# Gibbs ensemble: weight, acceptance rules and coexistence

## Conventions and statement

**The system.** $N$ identical classical particles of mass $m$ occupy two periodic cubic boxes at temperature $T$, with $n_1+n_2=N$ and $V_1+V_2=V$ fixed. The boxes do not interact, so $U=U_1+U_2$. Write $\beta=1/kT$ and $\Lambda=h/\sqrt{2\pi mkT}$, and take $e^{-\beta U}$ bounded and piecewise continuous. Scaled positions $\mathbf s=\mathbf r/V_i^{1/3}$ lie in the unit cube. Divisions of the volume are counted with the uniform measure $dV_1/V_0$, where $V_0$ is a constant.

**The moves.** The type of move is drawn with fixed probabilities. A transfer picks a direction with probability $1/2$, picks a particle of the donor box at random and places it uniformly in the other box. A volume move changes $V_1$, or $\lambda=\ln(V_1/V_2)$, by a step uniform in $[-\delta,\delta]$ at fixed $\mathbf s$. Trials from an empty box or with $V_1$ outside $(0,V)$ are rejected, and a rejection counts the old state again. Primes mark trial values, and $\Delta U=U'-U$.

**The acceptance criterion.** For a target density $p$ and a proposal density $q$, accept $X\to X'$ with probability $\min[1,R]$, where

$$R=\frac{p(X')\,q(X'\to X)}{p(X)\,q(X\to X')}.\tag{1}$$

The reverse move has the ratio $1/R$, and $\min[1,R]=R\min[1,1/R]$. The two fluxes are therefore equal (detailed balance), and $p$ is stationary.

**What is to be derived.** The weight in the variables $(n_1,V_1,\mathbf s^N)$ is

$$w=\frac{V_1^{n_1}(V-V_1)^{N-n_1}}{n_1!\,(N-n_1)!}\,e^{-\beta(U_1+U_2)}.\tag{2}$$

A transfer from box 1 to box 2 and a volume move are accepted with

$$\mathrm{acc}_{1\to2}=\min\left[1,\frac{n_1V_2}{(n_2+1)V_1}\,e^{-\beta\Delta U}\right],\tag{3}$$

$$\mathrm{acc}_V=\min\left[1,\left(\frac{V_1'}{V_1}\right)^{n_1+c}\left(\frac{V_2'}{V_2}\right)^{n_2+c}e^{-\beta\Delta U}\right],\tag{4}$$

with $c=0$ for steps in $V_1$ and $c=1$ for steps in $\lambda$. For large boxes, the maximum of the weight integrated over positions has equal pressures and equal chemical potentials. These are derivatives of the free energy $F=-kT\ln Q$ of one box of volume $v$, with

$$Q(n,v)=\frac{v^n}{\Lambda^{3n}n!}\int d\mathbf s^n\,e^{-\beta U}.$$

## Route A: counting labelled particles in a closed system

**Where the powers of volume come from.** At fixed $V_1$ the canonical partition function is $(N!\,\Lambda^{3N})^{-1}\int d\mathbf r^N e^{-\beta U}$, with each position running over both boxes. Splitting every integral in two gives $2^N$ assignments of labels to boxes. Since $d\mathbf r=V_i\,d\mathbf s$ in box $i$, one assignment has the density

$$p_A\propto V_1^{n_1}V_2^{n_2}e^{-\beta U}.$$

**Where the factorials come from.** The $N!/(n_1!\,n_2!)$ assignments with the same $n_1$ have the same integral, and their number cancels the $N!$ in front. Summing over $n_1$ and integrating over $V_1$ gives the partition function

$$Q_G=\frac{1}{V_0\Lambda^{3N}}\sum_{n_1=0}^{N}\int_0^V dV_1\int d\mathbf s^N\,w=\frac1{V_0}\sum_{n_1=0}^{N}\int_0^V dV_1\,W,\tag{5}$$

where $W=Q(n_1,V_1)\,Q(n_2,V_2)$. The integrand $w$ is (2).

**Why the transfer has $n_2+1$.** The forward move selects one of $n_1$ labels and a point in the unit cube, so $q=1/(2n_1)$. The reverse move must select that same particle from a box that now holds $n_2+1$, so $q=1/[2(n_2+1)]$. The ratio of the densities $p_A$ is $(V_2/V_1)e^{-\beta\Delta U}$, and (1) gives (3). These label probabilities belong with $p_A$: combining them with $w$ would count $n_1/(n_2+1)$ twice.

**Why the exponent rises by one.** A step in $V_1$ is symmetric, so $R=p_A'/p_A$, which is (4) with $c=0$. A step in $\lambda$ is symmetric in $\lambda$, so the density must be written in that variable. From $V_1=V/(1+e^{-\lambda})$,

$$\frac{dV_1}{d\lambda}=\frac{V_1V_2}{V}.\tag{6}$$

The density in $\lambda$ is thus proportional to $V_1^{n_1+1}V_2^{n_2+1}e^{-\beta U}$, which gives $c=1$.

**Which function is maximised.** It is $W=e^{-\beta(F_1+F_2)}$, in which the positions have been integrated out. With $P=-\partial F/\partial v$ and $dV_2=-dV_1$,

$$\frac{\partial\ln W}{\partial V_1}=\beta(P_1-P_2),$$

so an interior maximum has $P_1=P_2$. The particle number is discrete, so define $\mu_i(n)=F(n,V_i)-F(n-1,V_i)$. At the maximum neither transfer lowers $F_1+F_2$:

$$\mu_2(n_2+1)\ge\mu_1(n_1),\qquad \mu_1(n_1+1)\ge\mu_2(n_2).$$

In the limit of large boxes, where $\mu_i(n+1)-\mu_i(n)\to0$, the two inequalities give $\mu_1=\mu_2$.

**What the wrong exponent would do.** Steps in $\lambda$ accepted with $c=0$ sample $W$ as a density in $\lambda$. By (6) this is proportional to $W/(V_1V_2)$ as a density in $V_1$, whose interior maximum obeys

$$P_1-P_2=kT\left(\frac1{V_1}-\frac1{V_2}\right).\tag{7}$$

## Route B: two open boxes with the reservoirs eliminated

**One box, without labels.** Couple a box to reservoirs at temperature $T$, chemical potential $\mu_0$ and pressure $P_0$, so that a microstate has the weight $e^{-\beta(U-\mu_0n+P_0v)}$. Divide the box into $M$ cells, each empty or singly occupied. After the momentum integral an occupied cell counts as $v/(M\Lambda^3)$ states. With $z=e^{\beta\mu_0}/\Lambda^3$, a set of $n$ occupied cells has the weight $(zv/M)^ne^{-\beta(U+P_0v)}$. The density of unordered sets of real positions is therefore

$$p_B\propto z^ne^{-\beta(U+P_0v)}.$$

**The factorial as a limit.** The fraction of placements in which two particles share a cell is at most $n(n-1)/(2M)$ and vanishes as $M\to\infty$. There are $\binom Mn$ sets of cells, and

$$\lim_{M\to\infty}\binom Mn\left(\frac{zv}{M}\right)^n=\frac{(zv)^n}{n!}.$$

The average of $e^{-\beta U}$ over these sets becomes its integral over $\mathbf s^n$. The weight in scaled coordinates is then $g=(zv)^ne^{-\beta(U+P_0v)}/n!$.

**Why the reservoirs drop out.** Two such boxes are independent and have the weight $g_1g_2$. Keep the states with $n_1+n_2=N$ and $V_1+V_2=V$. On them

$$g_1g_2=z^Ne^{-\beta P_0V}\,w.$$

The prefactor is constant, so the conditional weight is (2) for any $\mu_0$ and $P_0$. Its sum over the retained states is (5) up to a constant factor.

**A transfer is a deletion joined to an insertion.** In real coordinates an insertion into box 2 has the proposal density $1/V_2$, and its reversal picks that particle with probability $1/(n_2+1)$. A deletion from box 1 has probability $1/n_1$, and its reversal has density $1/V_1$. With $p_B$, equation (1) gives

$$R_{\rm ins}=\frac{zV_2}{n_2+1}e^{-\beta\Delta U_2},\qquad R_{\rm del}=\frac{n_1}{zV_1}e^{-\beta\Delta U_1}.$$

For the joint move both the densities and the proposals multiply, so $R=R_{\rm ins}R_{\rm del}$. The activity $z$ cancels and (3) follows. The factor $V_2/V_1$, which came from the density in route A, here comes from the proposals.

**A volume move is a pair of dilations.** A dilation multiplies $3n_i$ real coordinates by $(V_i'/V_i)^{1/3}$. Balancing the fluxes between a region and its image brings in the Jacobian $(V_i'/V_i)^{n_i}$, so each box contributes

$$R_i=\left(\frac{V_i'}{V_i}\right)^{n_i}e^{-\beta[\Delta U_i+P_0(V_i'-V_i)]}.$$

The two volume changes sum to zero, so $P_0$ cancels in $R_1R_2$, leaving (4) with $c=0$. A uniform step in $\lambda$ proposes $V_1'$ with the density $V/(2\delta V_1'V_2')$, and the reverse step has $V/(2\delta V_1V_2)$. Reverse over forward is $V_1'V_2'/(V_1V_2)$, which gives $c=1$.

**The maximum from a bound.** For large homogeneous boxes take $F=vf(\rho)$, with $\rho=n/v$ continuous and $f$ differentiable. Then

$$\int d\mathbf s^n\,g=e^{-\beta v\omega(\rho)},\qquad \omega=f(\rho)-\mu_0\rho+P_0.$$

Suppose that $f$ lies above a line which touches it at two densities, $\rho_v<N/V<\rho_l$. Since $\mu_0$ and $P_0$ are free, choose $\mu_0\rho-P_0$ to be that line. Then $\omega\ge0$, and

$$W\propto e^{-\beta[V_1\omega(\rho_1)+V_2\omega(\rho_2)]}\le1.$$

The bound is reached with $\rho_1=\rho_l$ and $\rho_2=\rho_v$, or with the boxes exchanged. The constraints are met by the lever rule

$$\frac{V_1}{V}=\frac{N/V-\rho_v}{\rho_l-\rho_v}.\tag{8}$$

At either point of contact, $d\omega/d\rho=0$ gives $\mu=df/d\rho=\mu_0$, and $\omega=0$ gives $P=\rho\,df/d\rho-f=P_0$. Both boxes thus have the same $\mu$ and the same $P$.

**Equality is not sufficient for a maximum.** Two boxes at the common density $N/V$ also have equal $P$ and $\mu$. Their $\ln W$ lies below the maximum by $\beta V\omega(N/V)$.

## What each route assumes

**Both routes** use classical statistics, additive box energies, the uniform measure in $V_1$ and criterion (1) with the stated proposals. Equations (2) to (4) hold for any $N$. Detailed balance establishes stationarity; equating averages along the chain with ensemble averages requires in addition that the chain be irreducible.

**Route A** assumes the canonical distribution of the closed pair, with the factor $1/N!$. Its condition on the maximum is local and necessary. It needs an interior maximum and a free energy differentiable in volume, and it needs large boxes to turn the two inequalities into $\mu_1=\mu_2$.

**Route B** assumes the reservoir weight of an open box and counts states by occupation, so that $1/n!$ is derived. Its statement on the maximum needs an extensive free energy, with no interfacial term inside a box, and a common tangent. From these stronger premises it obtains the global maximum and the box sizes.

## A model process gas

**The model.** As a stand-in for methane at 150 K, take a van der Waals fluid with assumed parameters $a=$ 4 eV Å³ and $b=$ 70 Å³. The numbers below are the model's. Its free energy density is

$$f=\rho kT\left[\ln\frac{\rho\Lambda^3}{1-b\rho}-1\right]-a\rho^2.$$

With $x=b\rho$ and $\theta=a/(bkT)=$ 4.42,

$$\beta bP=\frac{x}{1-x}-\theta x^2,\qquad \beta\mu=\ln\frac{x}{1-x}+\frac{x}{1-x}-2\theta x+\ln\frac{\Lambda^3}{b}.$$

The mass enters through the last term and cancels between the boxes.

**Coexistence.** For $x_l\ne x_v$, equal pressures reduce to $(1-x_l)(1-x_v)(x_l+x_v)=1/\theta$. Solving this together with equal $\mu$ gives $\rho_l=$ 9.59 nm⁻³, $\rho_v=$ 0.917 nm⁻³ and $P=$ 1.49 MPa. The curvature of $f$ is proportional to $1/[x(1-x)^2]-2\theta$, which is positive, negative and positive in turn. The common tangent therefore lies below $f$, as route B requires.

**The two boxes.** For $N=$ 1000 and $V=$ 300 nm³, equation (8) gives a liquid box of $V_1=$ 83.6 nm³ and a vapour box of $V_2=$ 216 nm³. To the nearest integer they hold 802 and 198 particles. This state exceeds the state of equal densities by 173 in $\ln W$.

Two minima touch zero, at $\rho_v$ and $\rho_l$, when the height $\omega$ of $f$ above its common tangent is plotted as $\beta V\omega(\rho)$ for $T=$ 150 K and $V=$ 300 nm³. Everywhere else the curve is positive, so a box at any other density lowers $W$. The mean density $N/V=$ 3.33 nm⁻³ lies on the hump between the minima, where the height of 173 is the loss in $\ln W$ when both boxes share that density.

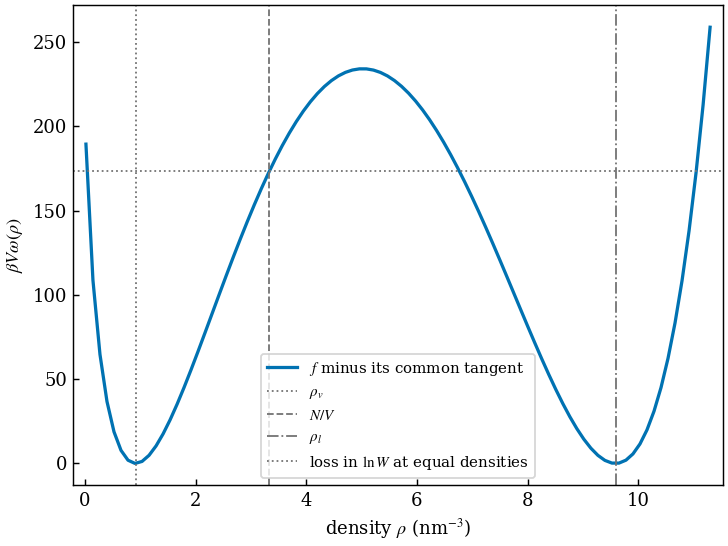

**The rules at this state.** The prefactor in (3) is 10.4, so a transfer from liquid to vapour is accepted with probability one when $\Delta U\le$ 30.3 meV. At these volumes the pressure imbalance (7), caused by the wrong exponent in (4), is 15.2 kPa.